\section*{Linewidth shift from flare and its null density}

\textbf{Statement.} Let $I(x)$ be the flare-free image of a dark line centred at $x=0$, with intensity relative to the clear field. Let $I$ be even and smooth at the edges $x=\pm w/2$, where it crosses the fixed threshold $I_t$ with nonzero slope. The normalized image log-slope is
\begin{equation}
N=w\left.\frac{d\ln I}{dx}\right|_{x=w/2}>0 .
\end{equation}
Flare moves a fraction $F$ of the light into a locally uniform background set by the local clear density $d$:
\begin{equation}
I_F(x)=(1-F)\,I(x)+F\,d .
\end{equation}
To first order in $F$, the linewidth changes by
\begin{equation}
\Delta w=-\frac{2wF\,(d-I_t)}{N I_t},
\end{equation}
and the shift vanishes at the null density $d=I_t$.

\textbf{Wrong attempt.} \emph{This derivation contains an error, and its result is wrong.} At the right edge, the condition $I_F=I_t$ gives, to first order, the displacement
\begin{equation}
\delta=-\frac{wF\,(d-I_t)}{N I_t}.
\end{equation}
The new width is the distance from the left edge at $-w/2$ to the right edge at $w/2+\delta$, so
\begin{equation}
\Delta w_{\text{wrong}}=\left(\frac w2+\delta\right)-\left(-\frac w2\right)-w=\delta .
\end{equation}

\textbf{Symptom.} Take a 16 nm line in a model EUV scanner image with $N=2.2$ and 4\,\% flare, and assume $I_t=0.3$ and $d=0.6$. The test profile
\begin{equation}
I(x)=I_t\left(\frac{2|x|}{w}\right)^{N/2},\qquad |x|\le w,
\end{equation}
has the required width and log-slope. Solving $I_F=I_t$ for it without expansion in $F$ gives
\begin{equation}
\Delta w=w\left[\left(\frac{I_t-Fd}{(1-F)I_t}\right)^{2/N}-1\right]
=-0.607\ \mathrm{nm},
\end{equation}
whereas the attempt gives $-0.291$ nm. The null does not reveal the slip, because $\delta$ also vanishes at $d=I_t$.

\textbf{Faulty line.} The error is the left edge position $-w/2$ in the width calculation. With flare, the intensity there is
\begin{equation}
I_F(-w/2)=I_t+F\,(d-I_t),
\end{equation}
which differs from $I_t$ when $F>0$ and $d\ne I_t$. The left edge must therefore move too.

\textbf{Proof.} At either new edge, $I_F=I_t$ requires the flare-free intensity to be
\begin{equation}
I_*=\frac{I_t-Fd}{1-F}=I_t-F\,(d-I_t)+O(F^2).
\end{equation}
The definition of $N$ gives the slope $I'(w/2)=N I_t/w$. Expanding $I(w/2+\delta)=I_*$ to first order yields
\begin{equation}
\frac{N I_t}{w}\,\delta=-F\,(d-I_t),
\end{equation}
which is the displacement $\delta$ used above. Since $I_F$ is even, the left edge lies at $-(w/2+\delta)$, and
\begin{equation}
\Delta w=2\left(\frac w2+\delta\right)-w=2\delta
=-\frac{2wF\,(d-I_t)}{N I_t}.
\end{equation}
At $d=I_t$, the required intensity is $I_*=I_t$ for every $0\le F<1$. Both edges then stay in place, so the null holds beyond first order. \hfill$\square$

\textbf{Size of the error.} For the model line, the first-order results are
\begin{equation}
\Delta w=-0.582\ \mathrm{nm},\qquad
\Delta w_{\text{wrong}}=-0.291\ \mathrm{nm}.
\end{equation}
The attempt misses 0.291 nm of line narrowing, half of the first-order shift.

How does the error of the attempt change with the local clear density, and why does the null not reveal it? The plot shows $\Delta w$ against $d$ for the test profile solved without expansion in $F$, for the first-order result and for the wrong attempt, with $w=16$ nm, $N=2.2$, $F=4\,\%$ and $I_t=0.3$ held fixed. All three curves pass through zero at $d=I_t$, but on either side the first-order line stays close to the unexpanded solution, while the attempt gives only half the first-order shift.

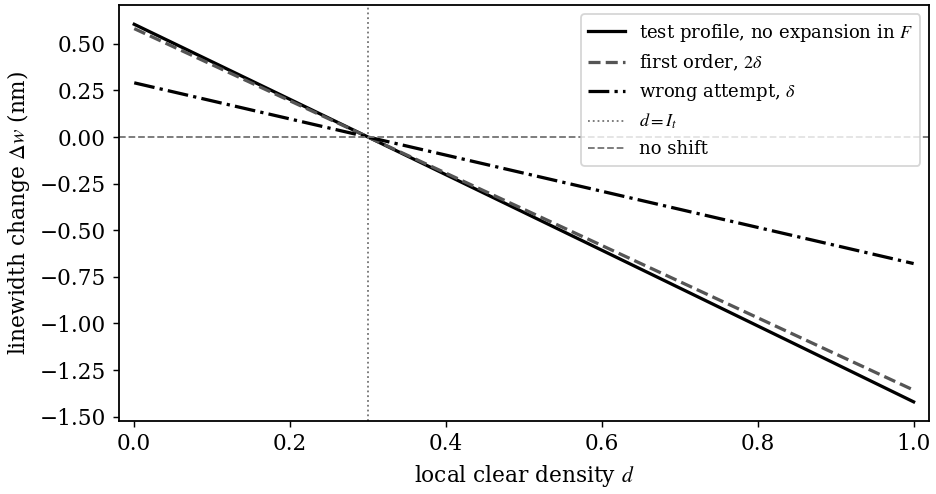

